\section{Rigid-sphere $\Omega$ integrals from four collision classes}

Two relative speeds and two deflection angles reproduce the rigid-sphere integrals $\Omega^{(l,s)}$ exactly for $l,s=1,2,3$. This page derives the general formula, solves the four-class model and compares the two for H$_2$--N$_2$ pairs.

\subsection{Conventions}

The collisions are classical, binary and elastic. The spheres are smooth, so a collision leaves their rotation unchanged. Let $v$ be the relative speed, $m_r=m_1m_2/(m_1+m_2)$ the reduced mass and $g=v\sqrt{m_r/(2kT)}$ the dimensionless speed. With impact parameter $b$ and deflection angle $\chi$, define for positive integers $l$ and $s$
\begin{equation}
Q^{(l)}=2\pi\int_0^\infty\left(1-\cos^l\chi\right)b\,db ,
\label{eq:Q}
\end{equation}
\begin{equation}
\Omega^{(l,s)}=\sqrt{\frac{kT}{2\pi m_r}}\int_0^\infty e^{-g^2}g^{2s+3}Q^{(l)}\,dg .
\label{eq:Omega}
\end{equation}
Thus $\Omega^{(l,s)}$ has the dimension of a speed times an area.

Spheres of diameters $\sigma_1$ and $\sigma_2$ touch when their centres are one radius plus the other apart. The collision diameter is therefore the arithmetic mean,
\begin{equation}
\sigma=\frac{\sigma_1+\sigma_2}{2}.
\label{eq:sigma}
\end{equation}

\subsection{The general result}

\textbf{Angles.} At contact, let $\theta$ be the acute angle between the line of centres and the line of the incoming relative velocity. Then $b=\sigma\sin\theta$. The collision reverses the velocity component along the line of centres and keeps the other component, so $\chi=\pi-2\theta$. With $y=\cos\chi$ this gives
\begin{equation}
b^2=\frac{\sigma^2}{2}(1+y),\qquad 2\pi b\,db=\pi\sigma^2\,\frac{dy}{2}.
\label{eq:uniform}
\end{equation}
Hence $y$ is uniformly distributed between $-1$ and $1$ over the collision disc. For $b>\sigma$ there is no deflection and no contribution. Writing $\langle y^l\rangle$ for the uniform average,
\begin{equation}
Q^{(l)}=\pi\sigma^2\left(1-\langle y^l\rangle\right),\qquad
\langle y^l\rangle=\frac12\int_{-1}^{1}y^l\,dy=\frac{1+(-1)^l}{2(l+1)} .
\label{eq:angle}
\end{equation}

\textbf{Speeds.} This $Q^{(l)}$ does not depend on $g$. With $x=g^2$, the remaining integral is
\begin{equation}
\int_0^\infty e^{-g^2}g^{2s+3}\,dg=\frac12\int_0^\infty x^s\,x e^{-x}\,dx
=\frac12\langle x^s\rangle=\frac{(s+1)!}{2},
\label{eq:speed}
\end{equation}
where the average uses the normalised density $xe^{-x}$. Together,
\begin{equation}
\Omega^{(l,s)}_{\rm rs}=\sqrt{\frac{kT}{2\pi m_r}}\,\frac{(s+1)!}{2}
\left[1-\frac{1+(-1)^l}{2(l+1)}\right]\pi\sigma^2 .
\label{eq:general}
\end{equation}

\subsection{The four-class model}

The integrals depend on the two averages $\langle x^s\rangle$ and $\langle y^l\rangle$. Replace each continuous distribution by two values, and let $x$ and $y$ stay independent.

For the angles take $y=\pm a$ with weight $1/2$ each. The odd averages vanish, and $\langle y^2\rangle=1/3$ requires $a=1/\sqrt3$.

For the speeds, let the two values be the roots of $x^2=px-q$. Multiplying this relation by $x^s$ and averaging gives
\begin{equation}
\langle x^{s+2}\rangle=p\langle x^{s+1}\rangle-q\langle x^s\rangle .
\label{eq:recurrence}
\end{equation}
The required averages for $s=0,1,2,3$ are $1,2,3!,4!$. They give $6=2p-q$ and $4!=6p-2q$, hence $p=q=6$. The values, and the weights that follow from $\langle1\rangle=1$ and $\langle x\rangle=2$, are
\begin{equation}
x_\pm=3\pm\sqrt3,\qquad w_\pm=\frac{3\mp\sqrt3}{6}.
\label{eq:nodes}
\end{equation}
Since $w_\pm x_\pm=1$, each speed contributes $w_\pm x_\pm^s=x_\pm^{s-1}$. The model integral in closed form is
\begin{equation}
\Omega^{(l,s)}_{4}=\sqrt{\frac{kT}{2\pi m_r}}\,
\frac{x_+^{s-1}+x_-^{s-1}}{2}
\left[1-\frac{1+(-1)^l}{2\cdot3^{l/2}}\right]\pi\sigma^2 .
\label{eq:model}
\end{equation}

\textbf{No smaller independent model works for $l,s=1,2,3$.} Equation~\eqref{eq:general} requires $\Omega^{(1,2)}/\Omega^{(1,1)}=3$ and $\Omega^{(1,3)}/\Omega^{(1,2)}=4$. A single value $x_0$ would make both ratios equal to $x_0$. A single value $y_0$ would need $1-y_0^3=1-y_0$, so $y_0$ is $-1$, $0$ or $1$. The value $1$ gives zero for every integral. The other two give $Q^{(2)}/Q^{(1)}=1+y_0=0$ or $1$, whereas the required ratio is $2/3$. Each variable therefore needs at least two values.

\subsection{Numbers for H$_2$--N$_2$}

Take $T=$ 300 K and masses of 2.016 amu for H$_2$ and 28.014 amu for N$_2$. The assumed rigid-sphere diameters are 0.27 nm for H$_2$ and 0.37 nm for N$_2$. All results below belong to this model gas. The reduced mass is 1.88 amu, the collision diameter is 0.320 nm, and $\pi\sigma^2$ is 0.322 nm$^2$. The four classes are:

\begin{center}
\begin{tabular}{ccccc}
$x$ & $\cos\chi$ & $v$ (km/s) & $\chi$ (degrees) & weight\\ \hline
$3+\sqrt3$ & $+1/\sqrt3$ & 3.54 & 54.7 & 0.106\\
$3+\sqrt3$ & $-1/\sqrt3$ & 3.54 & 125.3 & 0.106\\
$3-\sqrt3$ & $+1/\sqrt3$ & 1.83 & 54.7 & 0.394\\
$3-\sqrt3$ & $-1/\sqrt3$ & 1.83 & 125.3 & 0.394
\end{tabular}
\end{center}

For $l=s=1$, the speed factor in \eqref{eq:model} is $(1+1)/2=1$ and the angular bracket is $1$. This gives $\Omega^{(1,1)}=$ 148 nm$^2$\,m/s. For $l=s=2$, the factors are $(x_++x_-)/2=3$ and $2/3$. Their product is $2$, so $\Omega^{(2,2)}=$ 296 nm$^2$\,m/s. The two speeds contribute equally to $\Omega^{(1,1)}$, while the faster one supplies a fraction 0.789 of $\Omega^{(2,2)}$.

\subsection{Comparison with the general statement}

Both \eqref{eq:general} and \eqref{eq:model} give the following ratios $\Omega^{(l,s)}/\Omega^{(1,1)}$:

\begin{center}
\begin{tabular}{cccc}
 & $s=1$ & $s=2$ & $s=3$\\ \hline
$l=1$ & $1$ & $3$ & $12$\\
$l=2$ & $2/3$ & $2$ & $8$\\
$l=3$ & $1$ & $3$ & $12$
\end{tabular}
\end{center}

The formulas separate at the next order. For $l=4$ the model has $\langle y^4\rangle=1/9$, whereas the uniform distribution has $1/5$. The angular factor is then $8/9$ instead of $4/5$, too large by the factor $10/9$. For $s=4$, the recurrence gives $\langle x^4\rangle=6\cdot4!-6\cdot3!=\tfrac{9}{10}\,5!$, too small by the factor $9/10$. At $l=s=4$ the two errors cancel.

The curve for $l=4$ comes down to the exact value at $s=4$, where the curve for $l=1,2,3$ has already fallen below it. Plotted is the ratio $\Omega^{(l,s)}_4/\Omega^{(l,s)}_{\rm rs}$ against $s$ at fixed $l$, which does not depend on temperature, masses or diameters. The points mark the integer orders, and the lines between them continue the speed averages to real $s$.

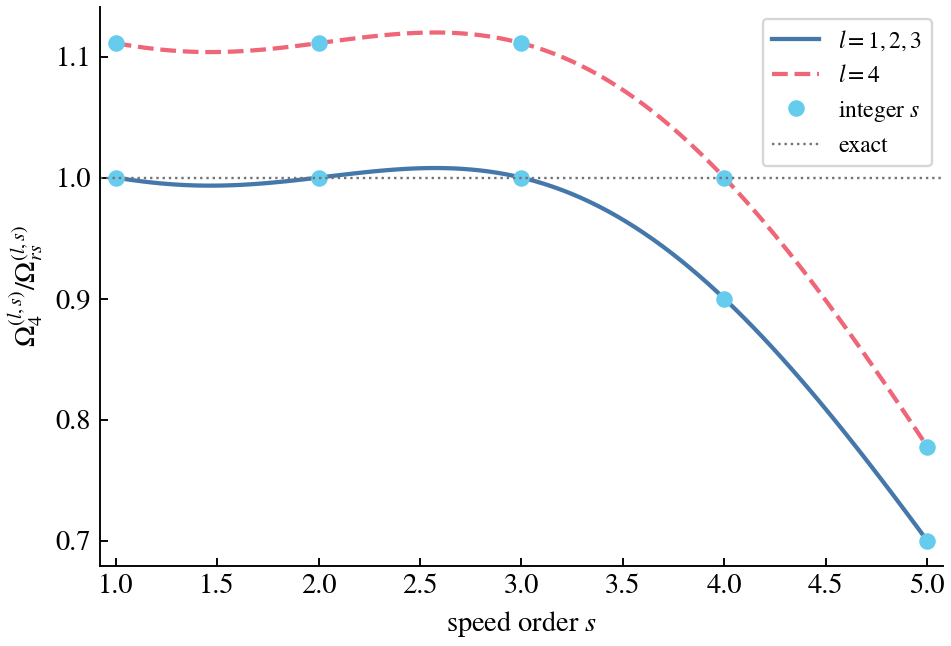

The two-value rules are the Gauss rules for the weights $1/2$ on $(-1,1)$ and $xe^{-x}$ on $(0,\infty)$. A Gauss rule with $N$ values integrates polynomials up to degree $2N-1$ exactly. A model with $N$ speeds and $N$ angles therefore reproduces \eqref{eq:general} for all $l,s\le2N-1$.

\subsection{Normalisation of the reduced integrals}

For a general interaction with a chosen length $\sigma$, the reduced integral is
\begin{equation}
\Omega^{(l,s)*}=\frac{\Omega^{(l,s)}}{\Omega^{(l,s)}_{\rm rs}(\sigma)} .
\label{eq:reduced}
\end{equation}
Rigid spheres whose collision diameter equals this $\sigma$ have $\Omega^{(l,s)*}=1$ for every positive integer $l$ and $s$. The choice of length matters for a mixture. If the geometric mean $\sqrt{\sigma_1\sigma_2}$ is put into the denominator while the spheres still touch at the arithmetic mean, then
\begin{equation}
\Omega^{(l,s)*}=\frac{(\sigma_1+\sigma_2)^2}{4\sigma_1\sigma_2}
=1+\frac{(\sigma_1-\sigma_2)^2}{4\sigma_1\sigma_2},
\label{eq:geometric}
\end{equation}
which is 1.025 for the assumed diameters.

\subsection{Use in a diffusion coefficient}

For a dilute binary gas, the first Chapman--Enskog approximation to the diffusion coefficient is
\begin{equation}
D_{12}=\frac{3kT}{16\,n\,m_r\,\Omega^{(1,1)}},\qquad n=\frac{p}{kT},
\label{eq:D}
\end{equation}
with total number density $n$ and pressure $p$. At 100 Pa the model gas has $D_{12}=$ 697 cm$^2$/s. The four-class model and the continuous distributions give the same value, because their $\Omega^{(1,1)}$ agree.